\section*{The Marchenko equation on the half-line}

The Marchenko equation is a linear integral equation that recovers a potential on the half-line from its scattering data. Applied to sound in a tube with a rigid end, it gives the profile of the tube from the reflection coefficient.

\subsection*{Premises and definitions}

The scattering problem is
\begin{equation}\label{schr}
-\psi''+U(r)\,\psi=k^2\psi\quad(r\ge0),\qquad \psi(0)=0 .
\end{equation}
A prime denotes the derivative with respect to position, a dot the derivative with respect to $k$, and an asterisk the complex conjugate. Coordinates written as subscripts denote partial derivatives. The time factor is $e^{-i\omega t}$, so $e^{ikr}$ is the outgoing wave for $k>0$.

For $\mathrm{Im}\,k\ge0$ the Jost solution $f(k,r)$ is the solution of the differential equation in \eqref{schr} with $e^{-ikr}f\to1$ as $r\to\infty$; no condition is imposed on it at $r=0$. The Jost function is $F(k)=f(k,0)$. There are two premises.

\begin{itemize}
\item[(P1)] $U$ is real and continuously differentiable, $|U(r)|\le Ce^{-2\mu r}$ with positive constants $C$ and $\mu$, and $U'=O(e^{-2\mu r})$.
\item[(P2)] $F(0)\ne0$.
\end{itemize}

The zeros of $F$ in the upper half-plane are written $k=i\kappa_j$; they are the bound states. The scattering data are the numbers $\kappa_j$ together with
\begin{equation}\label{data}
S(k)=\frac{F(-k)}{F(k)}=e^{2i\delta(k)}\quad(k\ \text{real}),\qquad
m_j=\left[\int_0^\infty f(i\kappa_j,r)^2\,dr\right]^{-1}.
\end{equation}
The phase shift $\delta$ is taken continuous, with $\delta\to0$ as $k\to+\infty$. Step 2 below shows that $\delta$ is real, that the bound states are finite in number, and that $\kappa_j$ and $m_j$ are positive.

\subsection*{Statement}

\textbf{(a)} There is a real kernel $A(r,s)$, independent of $k$, such that
\begin{equation}\label{rep}
f(k,r)=e^{ikr}+\int_r^\infty A(r,s)\,e^{iks}\,ds ,
\end{equation}
and the potential follows from its values on the diagonal:
\begin{equation}\label{pot}
U(r)=-2\,\frac{d}{dr}A(r,r).
\end{equation}

\textbf{(b)} For $x>0$ define
\begin{equation}\label{M}
M(x)=\frac1{2\pi}\int_{-\infty}^{\infty}[1-S(k)]\,e^{ikx}\,dk+\sum_j m_je^{-\kappa_jx},
\end{equation}
the integral being the limit of integrals over symmetric intervals. Then $A$ satisfies the Marchenko equation
\begin{equation}\label{mar}
A(r,s)+M(r+s)+\int_r^\infty A(r,t)\,M(t+s)\,dt=0,\qquad s>r\ge0 .
\end{equation}

\textbf{(c)} For each $r\ge0$ the square-integrable solution of \eqref{mar} is unique. Hence two potentials that obey (P1) and (P2) and have the same scattering data are equal.

\textbf{(d)} To first order in the strength of the potential, and for $r>0$,
\begin{equation}\label{born}
U(r)=\frac8\pi\lim_{\epsilon\to0^+}\int_0^\infty e^{-\epsilon k}\,k\,\delta(k)\cos2kr\,dk
=\frac8\pi\int_0^\infty[k\,\delta(k)-g]\cos2kr\,dk ,
\end{equation}
where $g=\lim_{k\to\infty}k\,\delta(k)=-\frac12\int_0^\infty U\,dr$.

\subsection*{Proof}

\subsubsection*{Step 1. The kernel}

We construct $A$ and then show that \eqref{rep} is the Jost solution. Put $u=(r+s)/2$, $v=(s-r)/2$ and $A(r,s)=H(u,v)$, where $0\le v\le u$, and define $H$ by
\begin{equation}\label{H}
H(u,v)=\frac12\int_u^\infty U(t)\,dt+\int_u^\infty d\xi\int_0^v d\zeta\;U(\xi-\zeta)\,H(\xi,\zeta).
\end{equation}
Iteration gives a series $H=\sum_nH_n$, in which $H_0$ is the first term on the right and $H_{n+1}$ is the double integral applied to $H_n$. With $w(r)=Ce^{-2\mu r}/(4\mu^2)$ the terms obey
\begin{equation}\label{bound}
|H_n(u,v)|\le\frac{C}{4\mu}\,e^{-2\mu u}\,\frac{w(u-v)^n}{n!}.
\end{equation}
For $n=0$ this follows from (P1). For the induction, use $|U|\le4\mu^2w$ and $w(\xi-\zeta)\le w(u-\zeta)$. The integral of $e^{-2\mu\xi}$ over $\xi$ gives $e^{-2\mu u}/(2\mu)$. The remaining factor $2\mu\,w(u-\zeta)$ is the derivative of $w(u-\zeta)$ with respect to $\zeta$, so the integral over $\zeta$ is at most $w(u-v)^{n+1}/(n+1)!$.

The series therefore converges uniformly to a real function, with
\begin{equation}\label{Abound}
|A(r,s)|\le\frac{C}{4\mu}\,e^{w(0)}\,e^{-\mu(r+s)} .
\end{equation}
Differentiating \eqref{H} and using (P1) shows that the first and second derivatives of $A$ are continuous and also $O(e^{-\mu(r+s)})$. In particular $H_{uv}=-U(u-v)H$. Since $\partial_r^2-\partial_s^2=-\partial_u\partial_v$, this relation and \eqref{H} at $v=0$ read
\begin{equation}\label{wave}
A_{rr}-A_{ss}=U(r)A,\qquad A(r,r)=\frac12\int_r^\infty U(t)\,dt .
\end{equation}
The second equation gives \eqref{pot}.

Now let $f$ denote the right side of \eqref{rep}. Differentiating it twice, and separately integrating by parts twice, gives
\begin{align*}
f''&=\Bigl[-k^2-\frac{dA(r,r)}{dr}-ikA(r,r)-A_r(r,r)\Bigr]e^{ikr}+\int_r^\infty A_{rr}e^{iks}ds,\\
k^2f&=\bigl[k^2+ikA(r,r)-A_s(r,r)\bigr]e^{ikr}-\int_r^\infty A_{ss}e^{iks}ds .
\end{align*}
On the diagonal $A_r+A_s=dA(r,r)/dr$. Adding the two lines and using \eqref{wave} yields $f''+k^2f=Uf$. By \eqref{Abound}, $e^{-ikr}f\to1$ as $r\to\infty$. Thus $f$ is the Jost solution, and (a) is proved.

The bound \eqref{Abound} also shows that \eqref{rep} is analytic in $k$ for $\mathrm{Im}\,k>-\mu$. Dividing the expression for $k^2f$ by $k^2$ gives, at fixed $r$ and for large $|k|$ with $\mathrm{Im}\,k\ge-\mu/2$,
\begin{equation}\label{large}
f(k,r)=e^{ikr}\Bigl[1+\frac{iA(r,r)}{k}+O(k^{-2})\Bigr].
\end{equation}

\subsubsection*{Step 2. The zeros of the Jost function}

For real $k$ the reality of $A$ gives $f(-k,r)=f(k,r)^*$. The Wronskian of two solutions is constant, and its value at infinity is
\begin{equation}\label{wr}
f(-k,r)f'(k,r)-f'(-k,r)f(k,r)=2ik .
\end{equation}
If $F$ vanished at a real $k\ne0$, so would $F(-k)$, and \eqref{wr} would fail at $r=0$. With (P2), $F$ has no real zero. It follows that $|S|=1$, $S(-k)=S(k)^*$ and $\delta=-\arg F$.

If $F(k)=0$ with $\mathrm{Im}\,k>0$, then $f$ solves \eqref{schr} and decays exponentially. Multiplying the equation by $f^*$ and integrating by parts gives
\begin{equation*}
k^2\int_0^\infty|f|^2dr=\int_0^\infty\bigl(|f'|^2+U|f|^2\bigr)dr .
\end{equation*}
Hence $k^2$ is real and $k=i\kappa_j$ with $\kappa_j>0$. By \eqref{rep}, $f(i\kappa_j,r)$ is real, so $m_j>0$. The zeros are finite in number, because $F$ is analytic in a neighbourhood of the closed upper half-plane and tends to $1$ at infinity there.

Differentiating $f''=(U-k^2)f$ with respect to $k$ gives $\dot f''=(U-k^2)\dot f-2kf$, and therefore $(f'\dot f-f\dot f')'=2kf^2$. Integrate this over the half-line at $k=i\kappa_j$, where $f$ vanishes at both ends:
\begin{equation}\label{norm}
f'(i\kappa_j,0)\,\dot F(i\kappa_j)=-\frac{2i\kappa_j}{m_j}.
\end{equation}
The right side is not zero, so each zero of $F$ is simple.

\subsubsection*{Step 3. The function $M$}

Call the integral term of \eqref{M} $M_0(x)$. Choose $\eta$ with $0<\eta<\mu/2$ so that $F$ has no zero in the strip $|\mathrm{Im}\,k|\le\eta$. In this strip $S$ is analytic, and \eqref{large} gives
\begin{equation*}
1-S(k)=\frac{2iA(0,0)}{k+i\mu}+O(k^{-2}).
\end{equation*}
Thus $1-S$ is square-integrable on the real axis. For $x>0$ the first term contributes nothing to $M_0$, as closing the contour in the upper half-plane shows. The remainder is absolutely integrable, and its path can be moved to $\mathrm{Im}\,k=\eta$. Since also $\kappa_j>\eta$, the function $M$ is continuous for $x>0$ and bounded by a constant times $e^{-\eta x}$. It is real because $S(-k)=S(k)^*$.

\subsubsection*{Step 4. The scattering solution}

Let $\varphi(k,r)$ be the solution with $\varphi(k,0)=0$ and $\varphi'(k,0)=1$. It obeys the Volterra equation
\begin{equation*}
k\varphi(k,r)=\sin kr+\int_0^r\sin k(r-t)\,U(t)\,\varphi(k,t)\,dt
\end{equation*}
and is an entire function of $k$. For $\mathrm{Im}\,k\ge0$ and $x\ge0$ one has $|\sin kx|\le e^{x\,\mathrm{Im}\,k}$. Gronwall's inequality then gives
\begin{equation}\label{phi}
|k\varphi-\sin kr|\le e^{r\,\mathrm{Im}\,k}\left[\exp\Bigl(\frac1{|k|}\int_0^\infty|U|\,dt\Bigr)-1\right].
\end{equation}
For real $k$ the combination $F(-k)f(k,r)-F(k)f(-k,r)$ vanishes at $r=0$ and by \eqref{wr} has slope $2ik$ there, so it equals $2ik\varphi$. Division by $-F(k)$ gives the scattering solution
\begin{equation}\label{G}
G(k,r)=-\frac{2ik\,\varphi(k,r)}{F(k)}=f(-k,r)-S(k)f(k,r).
\end{equation}
The middle expression continues $G$ into the upper half-plane, with at most simple poles at the points $i\kappa_j$. At such a point $\varphi=f/f'(i\kappa_j,0)$, since both sides have the same initial values. With \eqref{norm} the residue is
\begin{equation}\label{res}
\operatorname*{Res}_{k=i\kappa_j}G=\frac{2\kappa_j\,f(i\kappa_j,r)}{f'(i\kappa_j,0)\,\dot F(i\kappa_j)}=i\,m_jf(i\kappa_j,r).
\end{equation}

\subsubsection*{Step 5. The Marchenko equation}

Subtract the free wave from $G$ by setting $D=G+2i\sin kr$. For $s>r$ we evaluate
\begin{equation*}
J=\frac1{2\pi}\int_{-\infty}^\infty D(k,r)\,e^{iks}\,dk
\end{equation*}
in two ways. On the real axis $G=f(-k,r)-f(k,r)+(1-S)f(k,r)$, and inserting \eqref{rep} gives
\begin{equation*}
D=\int_r^\infty A(r,t)\bigl(e^{-ikt}-e^{ikt}\bigr)dt+(1-S)\Bigl[e^{ikr}+\int_r^\infty A(r,t)e^{ikt}dt\Bigr].
\end{equation*}
By Fourier inversion the term with $e^{-ikt}$ contributes $A(r,s)$ to $J$. The term with $-e^{ikt}$ contributes nothing, because the point $t=-s$ lies outside the range of integration. Parseval's theorem applies to the product of $1-S$ and the last integral, since both are square-integrable. Hence
\begin{equation}\label{J1}
J=A(r,s)+M_0(r+s)+\int_r^\infty A(r,t)\,M_0(t+s)\,dt .
\end{equation}

In the upper half-plane, \eqref{phi} and $F=1+O(1/k)$ give $De^{ikr}=O(1/k)$. The remaining factor in the integrand of $J$ is $e^{ik(s-r)}$ with $s-r>0$, so by Jordan's lemma a large semicircle contributes nothing in the limit. The residue theorem and \eqref{res} give $J=-\sum_jm_jf(i\kappa_j,r)e^{-\kappa_js}$, which by \eqref{rep} is
\begin{equation}\label{J2}
J=-\sum_jm_j\Bigl[e^{-\kappa_j(r+s)}+\int_r^\infty A(r,t)\,e^{-\kappa_j(t+s)}dt\Bigr].
\end{equation}
Equating \eqref{J1} and \eqref{J2} joins $M_0$ and the sum over bound states into $M$ and yields \eqref{mar}. This proves (b).

\subsubsection*{Step 6. Uniqueness}

At fixed $r$, the difference $h(s)$ of two square-integrable solutions obeys
\begin{equation}\label{hom}
h(s)+\int_r^\infty M(s+t)\,h(t)\,dt=0,\qquad s>r .
\end{equation}
As $M$ is real, we may take $h$ real. Step 3 and the Cauchy--Schwarz inequality give $h=O(e^{-\eta s})$. Set $h=0$ for $s<r$ and $\hat h(k)=\int h(s)e^{iks}ds$. This transform is analytic for $\mathrm{Im}\,k>-\eta$ and tends to zero at infinity in the closed upper half-plane.

Multiply \eqref{hom} by $h(s)$ and integrate. Parseval's theorem gives
\begin{equation*}
\frac1{2\pi}\int_{-\infty}^\infty\bigl[|\hat h|^2+(1-S)\hat h^2\bigr]dk+\sum_jm_j\hat h(i\kappa_j)^2=0 .
\end{equation*}
Here $\int\hat h^2dk=2\pi\int h(s)h(-s)\,ds=0$. The integral of $S\hat h^2$ is real, since its integrand turns into its conjugate under $k\to-k$. Moreover $|S|=1$ implies $|\hat h(-k)-S\hat h(k)|^2=2|\hat h|^2-2\,\mathrm{Re}(S\hat h^2)$. Therefore
\begin{equation}\label{pos}
\frac1{4\pi}\int_{-\infty}^\infty\bigl|\hat h(-k)-S(k)\hat h(k)\bigr|^2dk+\sum_jm_j\hat h(i\kappa_j)^2=0 .
\end{equation}
The numbers $\hat h(i\kappa_j)$ are real, so no term is negative and each must vanish.

The vanishing of $\hat h(i\kappa_j)$ cancels the simple zeros of $F$, so $\hat h/F$ is analytic in the upper half-plane. The vanishing of the integral means that $\hat h/F$ is even on the real axis. Reflection through $k\to-k$ thus extends it to an entire function that tends to zero at infinity. By Liouville's theorem it is zero, and so $h=0$. The data therefore fix $A(r,s)$ for $s>r$, its diagonal values by continuity, and $U$ by \eqref{pot}. This proves (c).

\subsubsection*{Step 7. First order}

Replace $U$ by $\lambda U$. By \eqref{Abound} the kernel is $O(\lambda)$, so for small $\lambda$ we have $|F-1|<1$ throughout $\mathrm{Im}\,k\ge0$. Then (P2) holds and there are no bound states. The term $H_n$ is proportional to $\lambda^n$, so the linear part of $A$ is $H_0$. Absorbing $\lambda$ into $U$ again, the linear part of $\delta=-\arg F$ is
\begin{equation*}
\delta_1(k)=-\frac12\int_0^\infty ds\,\sin ks\int_{s/2}^\infty U(t)\,dt .
\end{equation*}
One integration by parts gives
\begin{equation}\label{d1}
k\,\delta_1(k)=-\frac12\int_0^\infty U(t)\,dt+\frac12\int_0^\infty U(t)\cos2kt\,dt .
\end{equation}
The constant term is $-A(0,0)$, which by \eqref{large} is also the limit $g$ of $k\delta$. The Fourier cosine inversion theorem states that
\begin{equation*}
\int_0^\infty dk\,\cos2kr\int_0^\infty U(t)\cos2kt\,dt=\frac\pi4\,U(r),
\end{equation*}
and applied to \eqref{d1} it gives the second form of \eqref{born}. The first form follows because the factor $e^{-\epsilon k}$ leaves a convergent integral unchanged in the limit, while the constant $g$ multiplies
\begin{equation*}
\int_0^\infty e^{-\epsilon k}\cos2kr\,dk=\frac{\epsilon}{\epsilon^2+4r^2},
\end{equation*}
which tends to zero for $r>0$. This proves (d).

\subsection*{The rigidly terminated tube}

A tube of circular cross-section has radius $a(r)$ and area $\sigma=\pi a^2$. It is closed by a rigid wall at $r=0$, and its radius tends to $a_\infty$ far from that end. The model has two premises.

\begin{itemize}
\item[(T1)] The walls are rigid, and the fluid is uniform, lossless and otherwise at rest, with density $\rho$ and sound speed $c$. The sound is linear, and at every $k=\omega/c$ its pressure $p$ is taken uniform over each cross-section.
\item[(T2)] The function $b=a_\infty/a$ is positive and three times continuously differentiable, and $b-1$ and its first three derivatives are $O(e^{-2\mu r})$.
\end{itemize}

\textbf{Statement.} The pressure reflection coefficient, referred to the plane $r=0$, is the function $S(k)$ of the potential $U=b''/b$. This potential has no bound states, and the radius is
\begin{equation}\label{radius}
a(r)=a_\infty\Bigl[1+\int_r^\infty A(r,s)\,ds\Bigr]^{-1}.
\end{equation}

\textbf{Proof.} Let $Q$ be the volume flow in the direction of increasing $r$. Under (T1), Newton's law and conservation of mass read
\begin{equation*}
p'=\frac{i\omega\rho}{\sigma}\,Q,\qquad Q'=\frac{i\omega\sigma}{\rho c^2}\,p .
\end{equation*}
Eliminating $p$ and using $\sigma\propto b^{-2}$ gives
\begin{equation}\label{horn}
(b^2Q')'+k^2b^2Q=0,\qquad Q(0)=0 ,
\end{equation}
where the boundary condition expresses the rigid end. For $\psi=bQ$ one has $(b^2Q')'=b\psi''-b''\psi$. Hence \eqref{horn} is \eqref{schr} with $U=b''/b$, and (T2) implies (P1).

By \eqref{G}, far from the end $Q\propto e^{-ikr}-Se^{ikr}$. The pressure is proportional to $Q'$ there, so $p\propto e^{-ikr}+Se^{ikr}$, which identifies $S$ as the reflection coefficient.

The function $b$ solves the differential equation in \eqref{schr} at $k=0$ and tends to $1$, so $b=f(0,r)$. This gives \eqref{radius} through \eqref{rep}, and it gives (P2) because $F(0)=b(0)>0$. At a bound state $k=i\kappa$, multiplying \eqref{horn} by the real function $Q=f/b$ and integrating would give $\int_0^\infty b^2(Q'^2+\kappa^2Q^2)\,dr=0$, which forces $Q=0$. There is therefore no bound state.

By (c), the reflection coefficient determines $a(r)/a_\infty$. The scale $a_\infty$ has to be supplied separately, since multiplying all radii by one constant leaves $b$ unchanged.

\subsection*{Numerical illustration}

Take a model tube with the assumed values $a_\infty=20$ mm and $c=340$ m/s, and with the reflection coefficient
\begin{equation}\label{Sex}
S(k)=\frac{(k-i\alpha)(k+i\beta)}{(k+i\alpha)(k-i\beta)},\qquad
\delta(k)=\arctan\frac k\alpha-\arctan\frac k\beta ,
\end{equation}
where $\alpha=10$ m$^{-1}$ and $\beta=4$ m$^{-1}$ are also assumed. The phase $2\delta$ of the reflected wave has its minimum at $k=\sqrt{\alpha\beta}$. This corresponds to a frequency of 342 Hz, where the phase is $-0.886$ rad.

Put $q=(\alpha-\beta)/(\alpha+\beta)$. In the upper half-plane $S$ has one pole, at $k=i\beta$, with residue $-2i\beta q$. Closing the contour in \eqref{M}, which here has no sum over bound states, gives
\begin{equation*}
M(x)=-2\beta q\,e^{-\beta x}.
\end{equation*}
Insert $A(r,s)=B(r)e^{-\beta s}$ into \eqref{mar}. The integral equals $-qe^{-2\beta r}A(r,s)$, so $B\,(1-qe^{-2\beta r})=2\beta qe^{-\beta r}$. Define $r_0$ by $q=e^{-2\beta r_0}$ and write $z=\beta(r+r_0)$. Then
\begin{equation}\label{Aex}
A(r,s)=\frac{2\beta q\,e^{-\beta(r+s)}}{1-qe^{-2\beta r}}=\frac{\beta\sqrt q}{\sinh z}\,e^{-\beta s}.
\end{equation}
It follows that $A(r,r)=\beta(\coth z-1)$ and $\int_r^\infty A\,ds=\coth z-1$. Equations \eqref{pot} and \eqref{radius} give
\begin{equation}\label{Uex}
U(r)=\frac{2\beta^2}{\sinh^2z},\qquad a(r)=a_\infty\tanh z .
\end{equation}

Statement (b) presupposes that the data belong to a potential, so we check that this tube returns \eqref{Sex}. It satisfies (T2) with $\mu=\beta$. The second derivative of $1/\sinh z$ with respect to $z$ is $1/\sinh z+2/\sinh^3z$, so \eqref{Aex} obeys \eqref{wave} and by Step 1 generates the Jost solution. Since $B(0)=\alpha-\beta$,
\begin{equation*}
F(k)=1+\frac{\alpha-\beta}{\beta-ik}=\frac{k+i\alpha}{k+i\beta},
\end{equation*}
and $F(-k)/F(k)$ is indeed \eqref{Sex}.

Let $U_1$ be the result of inserting the same phase shift into the first-order formula \eqref{born}. Writing $\delta=-\int_\beta^\alpha k\,d\gamma/(k^2+\gamma^2)$ shows that $g=\beta-\alpha$ and $k\delta-g=\int_\beta^\alpha\gamma^2d\gamma/(k^2+\gamma^2)$. With $\int_0^\infty\cos2kr\,dk/(k^2+\gamma^2)=\pi e^{-2\gamma r}/(2\gamma)$ we obtain
\begin{equation}\label{U1}
U_1(r)=4\int_\beta^\alpha\gamma\,e^{-2\gamma r}d\gamma
=\frac{(1+2\beta r)e^{-2\beta r}-(1+2\alpha r)e^{-2\alpha r}}{r^2}.
\end{equation}
Both $U$ and $U_1$ reduce to $4\beta(\alpha-\beta)e^{-2\beta r}$ at first order in $\alpha-\beta$, in agreement with (d).

For the assumed parameters $q=0.429$ and $r_0=106$ mm, and \eqref{Uex} and \eqref{U1} give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
$r$ (mm) & $a$ (mm) & $U$ (m$^{-2}$) & $U_1$ (m$^{-2}$) & $U_1/U$\\
\hline
50 & 11.1 & 72.4 & 81.1 & 1.12\\
100 & 13.5 & 37.8 & 40.3 & 1.07\\
200 & 16.8 & 13.3 & 10.8 & 0.82\\
400 & 19.3 & 2.32 & 1.05 & 0.45\\
\hline
\end{tabular}
\end{center}

The first-order formula overestimates the potential at the first two positions and underestimates it at the last two. The model tube recovered from the Marchenko equation narrows monotonically from a radius of 20 mm far from the end to $a(0)=a_\infty\beta/\alpha=8$ mm at the rigid termination.

The plot below shows the exact potential $U$ of this tube and the first-order result $U_1$ on a logarithmic scale, for $\alpha=10$ m$^{-1}$ and $\beta=4$ m$^{-1}$. Both start from $2(\alpha^2-\beta^2)=168$ m$^{-2}$ at the rigid end, and $U_1$ lies slightly above $U$ until the curves cross between $r=100$ mm and $r=200$ mm. Farther out $U_1$ falls increasingly below $U$, because it decays as $e^{-2\beta r}/r$ while $U$ decays as $e^{-2\beta r}$.

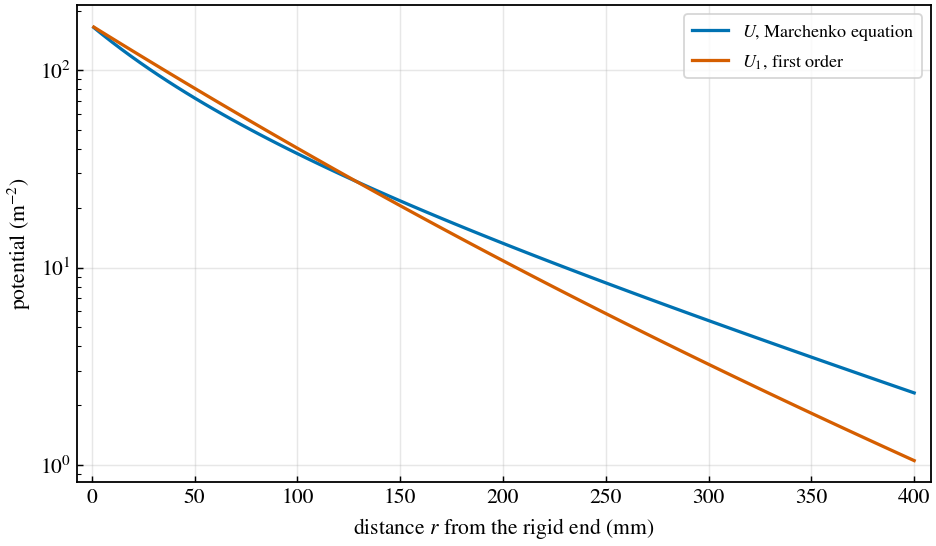

